\section*{The wrong attempt}

\textbf{Lecturer.} Your calculation for the ZrO$_2$ film is wrong, and so is its answer: it reads the Rietveld scale factors directly as phase fractions. State the premises and then the argument, so that we can test each line.

\textbf{Student.} A flat dielectric film of uniform thickness $d$ is fully crystalline and consists of a monoclinic and a tetragonal phase, $i=\mathrm{m},\mathrm{t}$, mixed uniformly at all depths. The grains are numerous and randomly oriented, and their intensities add. Each grain has so many cells that the structure factor and the angular factors are taken as constant across a peak.

The scattering is kinematic and refraction is left out. An unpolarised beam of wavelength $\lambda$ falls wholly on the film, in symmetric reflection at the angle $\theta$ to the surface. Rays to and from grains of either phase are attenuated with the same mean linear coefficient $\mu$, which is the premise of no microabsorption.

\textbf{Lecturer.} How does your fit define the scale factor?

\textbf{Student.} The pattern is the number of photons per unit time and solid angle as a function of $2\theta$. The fit writes it as a background plus peaks whose profiles have unit area in $2\theta$. The peak of the reflection family $h$ of phase $i$ is given the area
\begin{equation}
I_{ih}=S_i\,p_{ih}\,|F_{ih}|^2\,L(\theta)\,A(\theta).
\label{eq:fit}
\end{equation}
Here $S_i$ is the scale factor, $p_{ih}$ the multiplicity, $\theta$ the Bragg angle and $|F_{ih}|^2$ the squared structure factor averaged over the family. At a reciprocal lattice vector $\mathbf G$,
\begin{equation}
F(\mathbf G)=\sum_{n\,\in\,\text{cell}}f_n\,e^{\mathrm{i}\mathbf G\cdot\mathbf r_n},
\label{eq:F}
\end{equation}
where the atom at $\mathbf r_n$ has the scattering factor $f_n$, in electron units and including its displacement factor. The structures are known and all sites are fully occupied. The polarisation, Lorentz--polarisation and absorption factors are
\begin{equation}
P=\frac{1+\cos^2 2\theta}{2},\qquad
L=\frac{P}{\sin^2\theta\cos\theta},\qquad
A=1-e^{-2\mu d/\sin\theta},
\label{eq:LA}
\end{equation}
with $\mu d$ known.

For the numbers I use a model film. Its assumed cells hold $Z_{\mathrm m}=4$ and $Z_{\mathrm t}=2$ formula units, in the assumed volumes $V_{\mathrm m}=140$~\AA$^3$ and $V_{\mathrm t}=67$~\AA$^3$, so every numerical result belongs to this model. The mass of a formula unit is given as $M=123.22$~amu for both phases. The scale factors are made-up readings, $S_{\mathrm m}=2.0$ and $S_{\mathrm t}=5.0$ in a common unit.

\textbf{Lecturer.} Now give the argument, with the letter W on its lines to mark the attempt as wrong.

\textbf{Student.} Let $x_i$ be the fraction of phase $i$, by weight or by volume. At fixed beam and attenuation, twice as much of a phase scatters twice as strongly, so
\begin{equation}
S_i=C_i\,x_i .
\tag{W1}\label{eq:W1}
\end{equation}
The atoms, their positions, the multiplicities and the angles are already written out in Eq.~\eqref{eq:fit}. What remains should belong to the instrument and to the film as a whole, so
\begin{equation}
C_{\mathrm m}=C_{\mathrm t}.
\tag{W2}\label{eq:W2}
\end{equation}
Define the normalised scale factor $s_i=S_i/(S_{\mathrm m}+S_{\mathrm t})$. The fractions add up to one, and therefore
\begin{equation}
x_i=s_i\qquad\text{(wrong)}.
\tag{W3}\label{eq:W3}
\end{equation}
This makes the film 28.6\,\% monoclinic and 71.4\,\% tetragonal, so my answer is that the tetragonal phase is the majority.

\section*{The symptom}

\textbf{Lecturer.} A phase fraction is a property of the film, so it cannot depend on the cell chosen to describe a crystal. Keep every atom where it is, and replace the tetragonal cell vectors by
\begin{equation}
\mathbf a_1'=\mathbf a_1+\mathbf a_2,\qquad
\mathbf a_2'=\mathbf a_2-\mathbf a_1,\qquad
\mathbf a_3'=\mathbf a_3 .
\label{eq:cell}
\end{equation}
The transformation has determinant 2, so $V_{\mathrm t}'=2V_{\mathrm t}$ and $Z_{\mathrm t}'=2Z_{\mathrm t}$.

\textbf{Student.} A cell twice as large has twice as many reciprocal lattice points. That would be a different pattern, and the comparison would be unfair.

\textbf{Lecturer.} Compute their structure factors. The new cell holds the old contents twice, with the second copy shifted by $\mathbf a_1=(\mathbf a_1'-\mathbf a_2')/2$. For a reflection with the new indices $h'k'l'$, Eq.~\eqref{eq:F} gives
\begin{equation}
F'(\mathbf G)=F(\mathbf G)\left[1+e^{\mathrm{i}\pi(h'-k')}\right].
\label{eq:Fdouble}
\end{equation}
When $h'-k'$ is odd the bracket vanishes, so the added points carry no intensity. When it is even, $\mathbf G$ is an old reciprocal lattice vector, with the indices $(h'-k')/2$, $(h'+k')/2$ and $l'$, and $F'=2F$.

\textbf{Student.} Then the same peaks appear at the same angles with the same multiplicities, but each $|F|^2$ is four times as large. The peak areas have not changed, so Eq.~\eqref{eq:fit} requires
\begin{equation}
S_{\mathrm t}'=\frac{S_{\mathrm t}}{4}=1.25.
\label{eq:Sdouble}
\end{equation}
My rule \eqref{eq:W3} now gives 61.5\,\% monoclinic instead of 28.6\,\%.

\textbf{Lecturer.} That is the symptom. The majority phase has changed although no atom has moved.

\textbf{Student.} Could I decide between the two cells by the quality of the fit?

\textbf{Lecturer.} No. The product $S_{\mathrm t}|F|^2$ is the same for every peak, so the two calculated patterns coincide and have the same residual against any data. The mistake is made after the fit, when its parameters are interpreted, and the residual does not depend on that step.

\section*{The faulty line}

\textbf{Student.} Line \eqref{eq:W1} follows from adding the intensities of the grains, and \eqref{eq:W3} follows from the two lines before it. That leaves \eqref{eq:W2}.

\textbf{Lecturer.} Line \eqref{eq:W2} is the faulty one. Doubling the cell leaves $x_{\mathrm t}$ unchanged and divides $S_{\mathrm t}$ by four, so it divides $C_{\mathrm t}$ by four, while $C_{\mathrm m}$ stays as it was. The equality cannot hold in both descriptions, yet your argument for it applies equally to both. The quantity $|F|^2$ is a scattering power per cell, and Eq.~\eqref{eq:fit} leaves the conversion from cells to an amount of material inside $S_i$.

\textbf{Student.} Then $S_i$ counts cells, and I can repair the line by multiplying by the mass of a cell, $Z_iM_i$.

\textbf{Lecturer.} Apply the same test. Under doubling, $S_{\mathrm t}$ is divided by four and $Z_{\mathrm t}$ is multiplied by two, so $S_{\mathrm t}Z_{\mathrm t}M_{\mathrm t}$ is halved. Your repair still depends on the cell. A second factor of the cell size is missing, and to find it we have to calculate a peak area.

\section*{The mended derivation}

\textbf{Lecturer.} Take one grain of volume $v$, made of $N=v/V$ cells at the lattice points $\mathbf R_n$, and drop the phase index for now. The scattering vector $\mathbf q$ has the length $q=4\pi\sin\theta/\lambda$. With $r_e$ the classical electron radius, the kinematic cross section near a reciprocal lattice point is
\begin{equation}
\frac{d\sigma}{d\Omega}=r_e^2P\,|F|^2\,|\Lambda(\mathbf q)|^2,
\qquad
\Lambda(\mathbf q)=\sum_{n=1}^{N}e^{\mathrm{i}\mathbf q\cdot\mathbf R_n}.
\label{eq:grain}
\end{equation}

\textbf{Student.} At $\mathbf q=\mathbf G$ all the terms are in phase, so $|\Lambda|^2=N^2$. Then the result should depend on the grain size, and two phases with different grain sizes could not be compared.

\textbf{Lecturer.} That is the height of the peak, whereas Eq.~\eqref{eq:fit} concerns its area. Integrate over one reciprocal cell centred on $\mathbf G$, whose volume is $(2\pi)^3/V$. The square $|\Lambda|^2$ is a double sum of terms $e^{\mathrm{i}\mathbf q\cdot(\mathbf R_n-\mathbf R_{n'})}$. Each term with $n\ne n'$ runs through a whole number of periods and integrates to zero, and each of the $N$ terms with $n=n'$ gives the volume of the reciprocal cell. Hence
\begin{equation}
\int|\Lambda|^2\,d^3q=N\,\frac{(2\pi)^3}{V}=(2\pi)^3\,\frac{v}{V^2}.
\label{eq:parseval}
\end{equation}
The shape of the grain has not entered. The result is linear in $v$, so a sum over grains depends on their total volume and not on how it is divided among them.

\textbf{Student.} So one factor $1/V$ counts the cells in the grain, and the other comes from the volume of the reciprocal cell. My repair had the first and lacked the second. But the average over orientations might still bring in further factors of $V$.

\textbf{Lecturer.} Carry it out. Random orientation spreads the integral \eqref{eq:parseval} uniformly over a sphere of area $4\pi G^2$, and $p$ reciprocal lattice points of the family fall on that sphere. The averaged cross section, integrated across the peak along $q$, is therefore
\begin{equation}
\int\left\langle\frac{d\sigma}{d\Omega}\right\rangle dq
=r_e^2P\,p\,|F|^2\,\frac{(2\pi)^3}{4\pi G^2}\,\frac{v}{V^2}.
\label{eq:sphere}
\end{equation}
Insert $G=4\pi\sin\theta/\lambda$ and $dq=(2\pi/\lambda)\cos\theta\,d(2\theta)$:
\begin{equation}
\int\left\langle\frac{d\sigma}{d\Omega}\right\rangle d(2\theta)
=\frac{r_e^2\lambda^3}{16\pi}\,p\,|F|^2\,L(\theta)\,\frac{v}{V^2}.
\label{eq:powder}
\end{equation}
The average has produced the factor $L$ that your fit already contains, and no further power of $V$.

\textbf{Student.} The sample is a film, though. The two phases have their peaks at different angles, and the path through the film changes with the angle.

\textbf{Lecturer.} Let the beam carry $J$ photons per unit time in a cross-sectional area $B$, and let $\phi_i$ be the volume fraction of phase $i$. The flux density is $J/B$ and the illuminated area is $B/\sin\theta$. A layer of thickness $dz$ at the depth $z$ thus offers the volume $\phi_iB\,dz/\sin\theta$ of that phase, and the path in and out has the length $2z/\sin\theta$. The product of flux density and volume, weighted with the attenuation, is
\begin{equation}
\frac{J\phi_i}{\sin\theta}\int_0^d e^{-2\mu z/\sin\theta}\,dz
=\frac{J\phi_i}{2\mu}\,A(\theta).
\label{eq:depth}
\end{equation}
The whole angular dependence is the factor $A$, which your fit also contains. Uniform mixing let us take $\phi_i$ outside the integral, and the absence of microabsorption gave both phases the same $\mu$.

Put Eq.~\eqref{eq:depth} in place of $v$ in Eq.~\eqref{eq:powder} to obtain $I_{ih}$, and compare with Eq.~\eqref{eq:fit}:
\begin{equation}
S_i=K\,\frac{\phi_i}{V_i^2},
\qquad
K=\frac{J\,r_e^2\,\lambda^3}{32\pi\mu}.
\label{eq:scale}
\end{equation}

\textbf{Student.} Then $K$ is the common constant that I wanted, and the quantity proportional to the volume fraction is $S_iV_i^2$. Since the crystalline phases fill the film,
\begin{equation}
\phi_i=\frac{S_iV_i^2}{\sum_jS_jV_j^2}.
\label{eq:phi}
\end{equation}
Both phases are ZrO$_2$, so I still expect this to be the weight fraction as well.

\textbf{Lecturer.} That requires equal densities, and equal formula masses do not imply them. The density of a phase is $\rho_i=Z_iM_i/V_i$, which in the model is 5.85~g/cm$^3$ for the monoclinic phase and 6.11~g/cm$^3$ for the tetragonal one. With the mean density $\rho=\sum_j\phi_j\rho_j$, the weight fraction is $W_i=\phi_i\rho_i/\rho$. Multiply Eq.~\eqref{eq:scale} by $Z_iM_iV_i=\rho_iV_i^2$:
\begin{equation}
S_iZ_iM_iV_i=K\phi_i\rho_i=K\rho\,W_i .
\label{eq:mass}
\end{equation}
The factor $K\rho$ is common to all phases, and the weight fractions add up to one. Therefore
\begin{equation}
\boxed{\,W_i=\frac{S_iZ_iM_iV_i}{\sum_jS_jZ_jM_jV_j}\,}
\label{eq:W}
\end{equation}
In place of line \eqref{eq:W2} we have $C_i=K/V_i^2$ for volume fractions and $C_i=K\rho/(Z_iM_iV_i)$ for weight fractions.

\textbf{Student.} Under doubling, $S_{\mathrm t}$ is divided by four, while both $V_{\mathrm t}^2$ and $Z_{\mathrm t}V_{\mathrm t}$ are multiplied by four. Equations \eqref{eq:phi} and \eqref{eq:W} both pass the test, provided that $S$, $Z$ and $V$ refer to the same cell. But I could have written $|F|^2/V^2$ in Eq.~\eqref{eq:fit} from the start.

\textbf{Lecturer.} Your scale factor would then be $S_iV_i^2$, and normalising it would give the volume fraction. Equation~\eqref{eq:W} belongs to the convention of Eq.~\eqref{eq:fit}, in which the scale factor multiplies the squared structure factor of one cell.

\section*{The size of the error}

\textbf{Student.} With the same two scale factors, the four readings of the model film are these.

\begin{center}
\begin{tabular}{lcc}
\hline
Reading & Monoclinic (\%) & Tetragonal (\%)\\
\hline
Wrong: $s_i$, original cells & 28.6 & 71.4\\
Wrong: $s_i$, doubled tetragonal cell & 61.5 & 38.5\\
Volume fraction, Eq.~\eqref{eq:phi} & 63.6 & 36.4\\
Weight fraction, Eq.~\eqref{eq:W} & 62.6 & 37.4\\
\hline
\end{tabular}
\end{center}

My monoclinic fraction was too low by 34.0 percentage points as a weight fraction and by 35.0 points as a volume fraction, and I named the wrong majority phase. Could that be an accident of these two readings?

\textbf{Lecturer.} Find the error for every composition. Equations \eqref{eq:phi} and \eqref{eq:W} give
\begin{equation}
\frac{W_{\mathrm m}}{W_{\mathrm t}}=R\,\frac{S_{\mathrm m}}{S_{\mathrm t}},
\quad
R=\frac{Z_{\mathrm m}V_{\mathrm m}}{Z_{\mathrm t}V_{\mathrm t}};
\qquad
\frac{\phi_{\mathrm m}}{\phi_{\mathrm t}}=R_v\,\frac{S_{\mathrm m}}{S_{\mathrm t}},
\quad
R_v=\frac{V_{\mathrm m}^2}{V_{\mathrm t}^2},
\label{eq:R}
\end{equation}
where the common formula mass has cancelled. In the model $R=4.18$ and $R_v=4.37$. Your ratio of monoclinic to tetragonal material is too small by these factors in any mixture of the two. Writing $s=s_{\mathrm m}$, we get
\begin{equation}
W_{\mathrm m}=\frac{Rs}{1+(R-1)s},
\qquad
\Delta=W_{\mathrm m}-s=\frac{(R-1)\,s\,(1-s)}{1+(R-1)s}.
\label{eq:error}
\end{equation}
For $R>1$ the error is positive in every mixture and vanishes for the pure phases. The same formulas hold for volume fractions with $R_v$ in place of $R$.

\textbf{Student.} At least my numbers would put a series of films in the right order.

\textbf{Lecturer.} They would, because the slope
\begin{equation}
\frac{dW_{\mathrm m}}{ds}=\frac{R}{[1+(R-1)s]^2}
\label{eq:slope}
\end{equation}
is positive. But it falls from $R$ at $s=0$ to $1/R$ at $s=1$, so differences between films are distorted. In the limit of a trace of monoclinic phase you report too little of it by the factor $R$, and in the limit of a trace of tetragonal phase you report too much of that by the same factor.

The error is largest where the slope equals one, that is, where $1+(R-1)s=\sqrt R$:
\begin{equation}
s_*=\frac{1}{\sqrt R+1},
\qquad
\Delta_{\max}=\frac{\sqrt R-1}{\sqrt R+1}.
\label{eq:max}
\end{equation}
In the model this is 34.3 percentage points, at $s_*=32.8\,\%$. You name the wrong majority whenever $W_{\mathrm m}>1/2$ while $s<1/2$. By Eq.~\eqref{eq:error} this happens for $1/2<W_{\mathrm m}<R/(R+1)$, that is, for all monoclinic weight fractions between one half and 80.7\,\%.

\textbf{Student.} Yet the doubled cell came within 1.0 points of the weight fraction. Why not choose cells with equal $Z$ and read the scale factors directly?

\textbf{Lecturer.} Substitute $V_i=Z_iM/\rho_i$ in Eq.~\eqref{eq:R}:
\begin{equation}
R=\left(\frac{Z_{\mathrm m}}{Z_{\mathrm t}}\right)^{2}\frac{\rho_{\mathrm t}}{\rho_{\mathrm m}},
\qquad
R_v=\left(\frac{Z_{\mathrm m}}{Z_{\mathrm t}}\right)^{2}\left(\frac{\rho_{\mathrm t}}{\rho_{\mathrm m}}\right)^{2}.
\label{eq:split}
\end{equation}
Equal $Z$ removes the first factor and leaves the density ratio, which is 1.045 in the model. By Eq.~\eqref{eq:max}, the error that remains reaches 1.1 points for weight fractions and 2.2 points for volume fractions. Your near agreement comes from the nearly equal densities that we assumed. It also shows that passing the cell test is not sufficient: the product $S_iZ_i^2$ is unchanged by doubling, but normalising it gives the second row of the table, which is neither fraction.

The weight fraction $W_{\mathrm m}$ of Eq.~\eqref{eq:error} is plotted against $s$ for the original cells, with $R=4.18$, and for the doubled tetragonal cell, with $R=1.045$; your rule \eqref{eq:W3} is the diagonal. The first curve rises as much as 34.3 points above the diagonal, and where it crosses the upper left quadrant you name the wrong majority. The second stays close to the diagonal because the two cells then have equal $Z$ and the assumed densities are nearly equal.

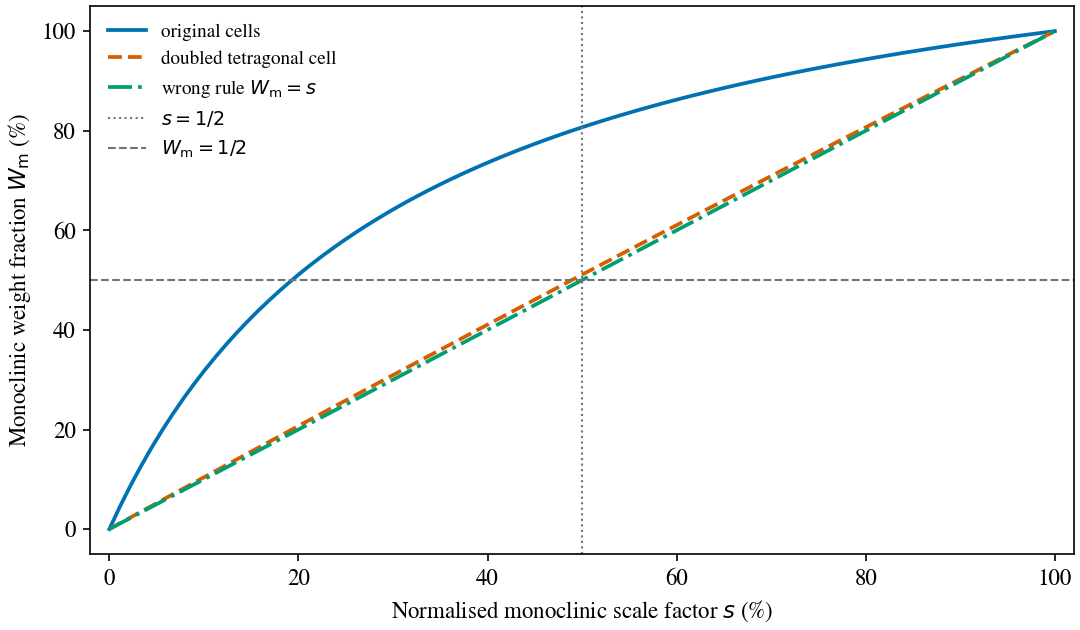

\section*{Two consequences}

\textbf{Student.} The cell test compares two descriptions of one pattern. Would the mistake also show between two patterns?

\textbf{Lecturer.} Let all the tetragonal material transform into the monoclinic phase, with no loss of material, and record the pattern again with the same beam. Take the attenuation to be a sum of atomic contributions, so that $\mu/\rho$ is fixed by the chemical composition. Summing Eq.~\eqref{eq:mass} over the phases gives
\begin{equation}
\sum_iS_iZ_iM_iV_i=K\rho=\frac{J\,r_e^2\,\lambda^3}{32\pi\,(\mu/\rho)},
\label{eq:sum}
\end{equation}
which is the same before and after. The final monoclinic scale factor is therefore $S_{\mathrm m}+S_{\mathrm t}/R=3.20$, whereas the two scale factors initially added up to 7. If line \eqref{eq:W2} held for weights, that plain sum would be conserved. Read your way, 54.3\,\% of the oxide would have disappeared from a film that lost nothing.

\textbf{Student.} One objection remains. Equation~\eqref{eq:W} forces the fractions to add up to one, even if the grains sit in an amorphous dielectric that gives no Bragg peaks.

\textbf{Lecturer.} That step used the premise of full crystallinity. Add a uniformly mixed amorphous component of weight fraction $W_{\mathrm a}$, whose scattering goes into the background. Equation~\eqref{eq:mass} still holds for each crystalline phase, with $\mu$ and $\rho$ now those of the whole film, but its sum over these phases is $K\rho\,(1-W_{\mathrm a})$. Hence
\begin{equation}
W_i=(1-W_{\mathrm a})\,\frac{S_iZ_iM_iV_i}{\sum_jS_jZ_jM_jV_j}.
\label{eq:amorphous}
\end{equation}
For an assumed $W_{\mathrm a}=20\,\%$, our scale factors would mean 50.1\,\% monoclinic and 29.9\,\% tetragonal material by weight of the whole film. The ratio of the two is still given by Eq.~\eqref{eq:R}.

\textbf{Student.} So for kinematic scattering from randomly oriented, uniformly mixed grains without microabsorption, and with the scale factor defined by Eq.~\eqref{eq:fit}, I normalise $S_iV_i^2$ for volume fractions and $S_iZ_iM_iV_i$ for weight fractions. Both are fractions of the crystalline part of the film. The fully crystalline model film is 62.6\,\% monoclinic by weight, where the bare scale factors gave 28.6\,\%.